# Arrhenius selectivity and its crossover temperature

## The model of a cycle

**Student:** Two films sit in the same gas at the same temperature. If one of them has the lower activation energy, how can the other one ever etch faster?

**Lecturer:** An Arrhenius rate is a prefactor times a Boltzmann factor, and the film with the higher barrier can have the larger prefactor. To see when the prefactor wins, we need the rates, so let us fix a model. Label the films $i=1,2$. Write $T$ for the absolute temperature, $k$ for Boltzmann's constant, $h_i$ for the thickness that film $i$ loses in one cycle, and $\tau$ for the duration of the cycle. The mean etch rate is $r_i=h_i/\tau$, and we define the selectivity as

$$S=\frac{r_1}{r_2}=\frac{h_1}{h_2}. \tag{1}$$

Thus $S>1$ means that film 1 is preferred, in the sense that it loses thickness faster. We take five premises.

1. The films are flat, share one temperature and see the same gas. A cycle consists of a modification pulse, such as a fluorination, and a removal pulse, such as a ligand exchange, with a purge after each.
2. The modification pulse is saturated and removes nothing itself. Whatever the previous cycle left, it restores a complete modified layer of $n_i$ equivalent sites per unit area. Removing all these sites takes away a thickness $d_i$ of the film.
3. The removal reactant is an ideal gas of molecular mass $m$ at the temperature $T$. It is held at a constant pressure $p$ for a time $t_p$.
4. A molecule that strikes a modified site removes it with probability $s_i e^{-E_i/kT}$, where $0<s_i\le 1$ and $E_i>0$ is an activation energy per event. The sites react independently, the products leave at once, and the film so uncovered stays inert until the next modification pulse.
5. Within the temperature window considered, $n_i$, $d_i$, $s_i$ and $E_i$ are constants.

**Student:** You have put the Arrhenius factor into a probability. But your removal step is self-limiting, since it runs out of sites. Why should the etch rate inherit that factor?

**Lecturer:** We have to count the sites to find out. The flux $\Phi$ of molecules onto the surface is the number density $p/kT$ times the integral of the normal velocity $w$ over the part of the Maxwell distribution that moves toward the surface. This gives the Hertz–Knudsen formula,

$$\Phi=\frac{p}{kT}\int_0^\infty w\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mw^2/2kT}\,dw=\frac{p}{\sqrt{2\pi mkT}}. \tag{2}$$

One site occupies the area $1/n_i$, so it is struck $\Phi/n_i$ times per unit time. Let $\theta_i(t)$ be the fraction of sites still modified at the time $t$ after the removal pulse begins. By premise 4, and with the initial condition supplied by premise 2,

$$\frac{d\theta_i}{dt}=-\frac{\Phi}{n_i}\,s_i e^{-E_i/kT}\,\theta_i,\qquad \theta_i(0)=1. \tag{3}$$

The coefficient of $\theta_i$ is constant during the pulse, so $\theta_i$ decays exponentially. Define the dose $D=\Phi t_p$, the number of molecules that arrive per unit area in one pulse. At the end of the pulse $\theta_i=e^{-x_i}$, with the reduced dose

$$x_i=\frac{s_iD}{n_i}\,e^{-E_i/kT}. \tag{4}$$

The fraction $1-e^{-x_i}$ of the layer has gone, and therefore

$$h_i=d_i\left(1-e^{-x_i}\right). \tag{5}$$

## Rates below saturation

**Student:** Then my objection stands. Equation (5) has an exponential inside an exponential, and that is no Arrhenius law.

**Lecturer:** Your objection holds at saturation. If $D\to\infty$ at a fixed temperature, then $h_i\to d_i$ and $S\to d_1/d_2$, in which neither barrier appears. Now take the opposite limit as a sixth premise: both films are far below saturation, $x_1\ll1$ and $x_2\ll1$. To first order in the dose, $1-e^{-x_i}$ equals $x_i$, so $h_i=d_ix_i$. Insert (4) and divide by $\tau$:

$$r_i=A_i\,e^{-E_i/kT},\qquad A_i=\frac{v_i s_i D}{\tau},\qquad v_i=\frac{d_i}{n_i}. \tag{6}$$

Here $v_i$ is the volume of film removed with one site. In this limit nearly every arriving molecule meets a site that is still modified, so the rate is proportional to the reaction probability. We shall bound the error of this step once we have the result.

**Student:** Your prefactor contains the dose, and by (2) the dose depends on temperature. How can you treat $A_i$ as a constant?

**Lecturer:** At fixed $p$ and $t_p$, each $A_i$ does carry a factor $T^{-1/2}$. It is the same factor for both films, however, and it cancels in the ratio along with the pressure, the pulse length and the cycle time:

$$\frac{A_1}{A_2}=\frac{v_1s_1}{v_2s_2}. \tag{7}$$

By premise 5 this ratio is independent of temperature, and the selectivity needs nothing more. When we compare absolute rates or reduced doses at different temperatures, our convention will be to hold $D$ and $\tau$ fixed. By (2), that means adjusting $pt_p$ in proportion to $\sqrt{T}$, and each $A_i$ is then a constant by itself.

Write $S_0$ for the selectivity in the low-dose limit. Dividing the two rates (6) gives

$$S_0=\frac{A_1e^{-E_1/kT}}{A_2e^{-E_2/kT}}=\frac{A_1}{A_2}\exp\!\left(\frac{E_2-E_1}{kT}\right). \tag{8}$$

**Student:** The indices run one way in the prefactor and the other way in the exponent. Is that sign right?

**Lecturer:** The factor $e^{-E_2/kT}$ stands in the denominator, so it comes up as $e^{+E_2/kT}$. Raising the barrier of film 2 slows film 2, which increases the selectivity for film 1, as (8) says.

## The crossover

**Student:** Where does the reversal come from, then?

**Lecturer:** From the competition of the two factors in (8). Define

$$\Delta E=E_2-E_1,\qquad L=\ln\frac{A_2}{A_1},$$

and take the logarithm:

$$\ln S_0=\frac{\Delta E}{kT}-L. \tag{9}$$

Against $1/T$ this is a straight line with slope $\Delta E/k$ and intercept $-L$. The two films etch equally fast when $\ln S_0=0$, that is, when $\Delta E/kT=L$. For $L\neq0$ we can solve for the temperature:

$$T^*=\frac{\Delta E}{kL}=\frac{E_2-E_1}{k\ln(A_2/A_1)}. \tag{10}$$

This is the crossover temperature, provided that it is positive.

**Student:** You have shown that the rates are equal there. Could they not touch and then separate in the same order as before?

**Lecturer:** Substitute $\Delta E=kLT^*$ into (9):

$$\ln S_0=L\left(\frac{T^*}{T}-1\right)=\frac{\Delta E}{k}\left(\frac1T-\frac1{T^*}\right). \tag{11}$$

For $T^*>0$, the bracket $T^*/T-1$ is positive at every $T<T^*$ and negative at every $T>T^*$. Since $L\neq0$, the logarithm changes sign at $T^*$ and nowhere else. The preference therefore reverses, and it does so once. The slope at the crossing follows by differentiating (9):

$$\frac{d\ln S_0}{dT}=-\frac{\Delta E}{kT^2},\qquad \left.\frac{d\ln S_0}{dT}\right|_{T^*}=-\frac{L}{T^*}. \tag{12}$$

At a given $T^*$, a larger $|L|$ makes the reversal sharper.

**Student:** Nothing in your premises ties the higher barrier to the larger prefactor. What if (10) comes out negative, or its denominator vanishes?

**Lecturer:** Then there is no reversal. A finite positive $T^*$ requires $\Delta E$ and $L$ to be nonzero and of the same sign, and that is a condition on the pair of films. Reading the sign of (9) for $T>0$ gives all the cases:

| Signs | Behaviour of $\ln S_0$ | Faster film |
|---|---|---|
| $\Delta E>0$ and $L>0$ | falls through zero as $T$ rises | 1 below $T^*$, 2 above |
| $\Delta E<0$ and $L<0$ | rises through zero as $T$ rises | 2 below $T^*$, 1 above |
| $\Delta E\ge0$ and $L\le0$, not both zero | positive | 1 at every $T$ |
| $\Delta E\le0$ and $L\ge0$, not both zero | negative | 2 at every $T$ |
| $\Delta E=0$ and $L=0$ | zero | neither |

The first two rows say the same thing: below $T^*$ the film with the lower barrier is faster, and above $T^*$ the film with the larger prefactor is faster. Exchanging the labels changes the signs of both $\Delta E$ and $L$, which turns $S_0$ into $1/S_0$ and leaves $T^*$ unchanged.

Equations (8) to (12) rest on the five premises and on the low-dose limit. If $T^*$ lies inside the window of premise 5, then (10) gives the temperature at which the cycle reverses its preference in that limit.

## What the crossover implies

**Student:** Take the first row. By (9), $S_0$ grows without bound as the temperature falls. Why not cool until the selectivity is as large as I like?

**Lecturer:** Within the window you can raise it, and you pay in rate. Ask for a target value $S_t>1$. Setting $\ln S_0=\ln S_t$ in (9) gives the temperature

$$T_t=\frac{\Delta E}{k\,(L+\ln S_t)}, \tag{13}$$

which lies below $T^*$. By (11), $1/T_t-1/T^*=(k/\Delta E)\ln S_t$. Insert this into the ratio of the rates (6) of film 1 at the two temperatures, at the same dose:

$$\frac{r_1(T_t)}{r_1(T^*)}=\exp\!\left[-\frac{E_1}{k}\left(\frac1{T_t}-\frac1{T^*}\right)\right]=S_t^{-E_1/\Delta E}. \tag{14}$$

The selectivity is set by the difference of the barriers, whereas its cost is set by the ratio of $E_1$ to that difference. Heating to favour film 2 has a limit of another kind. Since $1/S_0=(A_2/A_1)e^{-\Delta E/kT}$ and $\Delta E>0$, the selectivity for film 2 stays below $A_2/A_1$ at every temperature.

**Student:** Do I need all four Arrhenius parameters to locate $T^*$?

**Lecturer:** Two combinations suffice, $\Delta E$ and $L$. Multiplying both prefactors by one factor, or adding one energy to both barriers, changes neither of them. Two low-dose selectivities, $S_a$ at $T_a$ and $S_b$ at a different temperature $T_b$, fix the line (9). Subtracting its two values gives the slope, and (11) then gives its zero:

$$\Delta E=\frac{k\ln(S_a/S_b)}{1/T_a-1/T_b},\qquad \frac1{T^*}=\frac{(\ln S_a)/T_b-(\ln S_b)/T_a}{\ln S_a-\ln S_b}. \tag{15}$$

To see how errors propagate, take the logarithmic differential of (10):

$$\frac{dT^*}{T^*}=\frac{d(\Delta E)}{\Delta E}-\frac{dL}{L}. \tag{16}$$

When the barriers are nearly equal and the prefactors are nearly equal, both denominators are small, and small changes in either quantity move the crossover a long way.

**Student:** You defined $S$ by thickness. If I count removed sites instead, do I get the same crossover?

**Lecturer:** You get the same one if $v_1=v_2$. At low dose the number of sites removed per unit area in a cycle is $n_ix_i=s_iDe^{-E_i/kT}$. The argument goes through with $s_i$ in place of $A_i$, and the two counts are equal at

$$T_{\rm site}=\frac{\Delta E}{k\ln(s_2/s_1)}, \tag{17}$$

provided that this is finite and positive. By (7), $L=\ln(s_2/s_1)+\ln(v_2/v_1)$, so unequal volumes per site separate the two temperatures. A crossover temperature thus belongs to a stated definition of selectivity, and ours remains (1).

## The error at a finite dose

**Student:** You still owe me the error bound. Any cycle that removes something has nonzero $x_i$. How far is $S$ from $S_0$?

**Lecturer:** Write (5) without approximation as $h_i=d_ix_i\,g(x_i)$, where

$$g(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xu}\,du.$$

Since $d_1x_1/(d_2x_2)=S_0$, the selectivity at any dose obeys

$$\ln S=\ln S_0+\ln g(x_1)-\ln g(x_2). \tag{18}$$

Differentiating under the integral sign gives

$$-\frac{d\ln g}{dx}=\frac{\int_0^1u\,e^{-xu}\,du}{\int_0^1e^{-xu}\,du}\equiv\bar u(x).$$

This is the mean of $u$ on the interval from 0 to 1 with the weight $e^{-xu}$. It is positive, and at $x=0$ the weight is uniform, so $\bar u(0)=1/2$. For $x>0$, pair each $u$ below $1/2$ with $1-u$:

$$\int_0^1\left(\tfrac12-u\right)e^{-xu}\,du=\int_0^{1/2}\left(\tfrac12-u\right)\left(e^{-xu}-e^{-x(1-u)}\right)du>0.$$

Hence $0<\bar u\le 1/2$. By the mean value theorem, $\ln g(x_1)-\ln g(x_2)=\bar u(\xi)\,(x_2-x_1)$ for some $\xi$ between $x_1$ and $x_2$, and (18) yields

$$\left|\ln\frac{S}{S_0}\right|\le\frac{|x_2-x_1|}{2}. \tag{19}$$

The correction has the sign of $x_2-x_1$, so it works against the film that is nearer to saturation. Wherever $|\ln S_0|$ exceeds the right side of (19), $\ln S$ and $\ln S_0$ have the same sign, and the low-dose formula picks the faster film correctly.

**Student:** But at the crossover $\ln S_0$ is zero, so that guarantee is lost just where I want it. Does the crossover move?

**Lecturer:** We can compute the shift. Let $x_i^*$ be the reduced doses at $T^*$, and let the finite-dose crossover lie at $T^*+\delta T$. The slope (12) is nonzero, so by the implicit function theorem this root exists for small enough $D$, and $\delta T$ is of first order in $D$. From $g(0)=1$ and $\bar u(0)=1/2$ we have $\ln g(x)=-x/2+O(x^2)$. Expand (18) about $T^*$ and set it to zero:

$$0=-\frac{L}{T^*}\,\delta T+\frac{x_2^*-x_1^*}{2}+O(D^2).$$

The change of $x_i$ over the interval $\delta T$ is a product of two first-order quantities and belongs to the remainder. At $T^*$ the low-dose thicknesses are equal, $d_1x_1^*=d_2x_2^*$, so to first order in the dose

$$\delta T=\frac{T^*}{2L}\left(x_2^*-x_1^*\right)=\frac{T^*x_2^*}{2L}\left(1-\frac{d_2}{d_1}\right). \tag{20}$$

To lose the same thickness, the film with the thinner removable layer has to use up a larger fraction of its sites. It falls further below its Arrhenius line, and the crossover moves so as to widen the range of the other film. If $d_1=d_2$, equation (5) shows that $h_1=h_2$ is equivalent to $x_1=x_2$, and the crossover then stays at $T^*$ for every dose.

## A numerical illustration: HfO₂ against Al₂O₃

**Student:** Can we put in numbers and see whether that shift matters?

**Lecturer:** Let film 1 be a model HfO₂ film and film 2 a model Al₂O₃ film, in a thermal cycle of saturated fluorination and unsaturated ligand exchange. All the parameters in this table are assumed round values, so the results belong to the model and are no data on the real oxides.

| Assumed parameter | Film 1 (HfO₂) | Film 2 (Al₂O₃) |
|---|---|---|
| $d_i$ (nm) | 0.3 | 0.2 |
| $n_i$ (nm⁻²) | 8 | 10 |
| $s_i$ | 0.0005 | 0.5 |
| $E_i$ (eV) | 0.4 | 0.7 |

We assume that the five premises hold from 450 K to 600 K. Choose a dose of 5 × 10²⁰ cm⁻² and a cycle time of 25 s. Equation (6) gives the prefactors $A_1=$ 3.75 nm/s and $A_2=$ 2000 nm/s. Their ratio is $A_2/A_1=$ 533, so $L=$ 6.279, while $\Delta E=$ 0.30 eV. Both are positive, which is the first row of our table of cases, and (10) gives

$T^*=$ 554.4 K.

This lies inside the window. For an assumed reactant mass of 150 amu and a chosen pressure of 100 Pa, equation (2) shows that the dose takes a pulse of 5.5 s at $T^*$, which fits within the cycle. The reduced doses at $T^*$ are $x_1^*=$ 0.0723 and $x_2^*=$ 0.108, and the low-dose formula gives each film a loss of 0.0217 nm per cycle.

Across the window, equations (4), (8) and (5) give:

| $T$ (K) | $x_1$ | $x_2$ | $S_0$, low-dose limit | $S$, at the chosen dose |
|---|---|---|---|---|
| 450 | 0.0104 | 0.00362 | 4.29 | 4.28 |
| 500 | 0.0290 | 0.0220 | 1.98 | 1.97 |
| 550 | 0.0675 | 0.0963 | 1.05 | 1.07 |
| 600 | 0.136 | 0.330 | 0.621 | 0.681 |

The model HfO₂ is faster in the first three rows and the model Al₂O₃ in the last. In that last row $\ln(S/S_0)=$ 0.0929, within the bound of 0.0967 from (19).

Equation (20) predicts that the finite dose raises the crossover by 1.59 K. Solving $h_1=h_2$ numerically with the full expression (5) gives a rise of 1.71 K, to 556.1 K. By comparison, increasing $\Delta E$ by 10 meV at fixed $L$ raises $T^*$ by 18.5 K, which is more than ten times as much. Counting sites instead of thickness puts the low-dose crossover at $T_{\rm site}=$ 504 K, by (17).

**Student:** And if I want the HfO₂ to etch 4 times as fast as the Al₂O₃?

**Lecturer:** In the low-dose limit, (13) sends you to 454 K. By (14), the HfO₂ rate there is 0.157 times its value at the crossover.

**Student:** Suppose I want the Al₂O₃ removed instead. Can I work at 600 K and raise the dose to go faster?

**Lecturer:** Raising the dose takes you out of the limit in which (8) was derived. At that temperature and the chosen dose, $S=$ 0.681, and the Al₂O₃ is preferred. As the dose goes to saturation, $S$ tends to $d_1/d_2=$ 1.5, and the HfO₂ is preferred at the same temperature. In this model the preference for Al₂O₃ above $T^*$ comes from its faster removal kinetics, and it is lost once both films give up their whole modified layer in every cycle.

You can see that preference shrink well before saturation in the plot of selectivity against temperature, drawn for our two model films with the dose held fixed along each curve. At the chosen dose, $D=$ 5 × 10²⁰ cm⁻², $S$ stays near the low-dose curve $S_0$ and falls through 1 just above $T^*=$ 554.4 K. Five times that dose moves the crossover to a higher temperature, and at ten times the dose the HfO₂ is faster throughout the window.

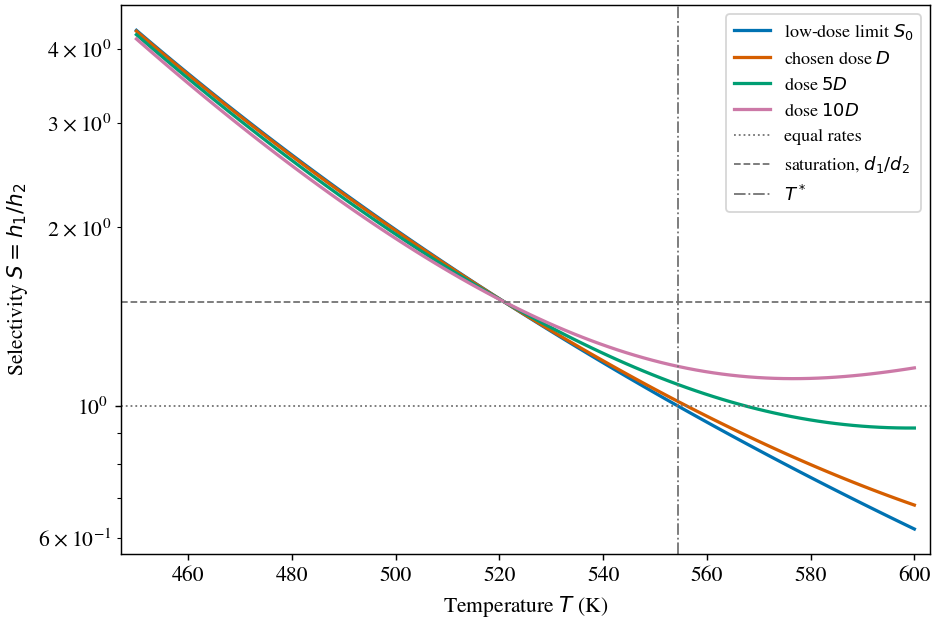

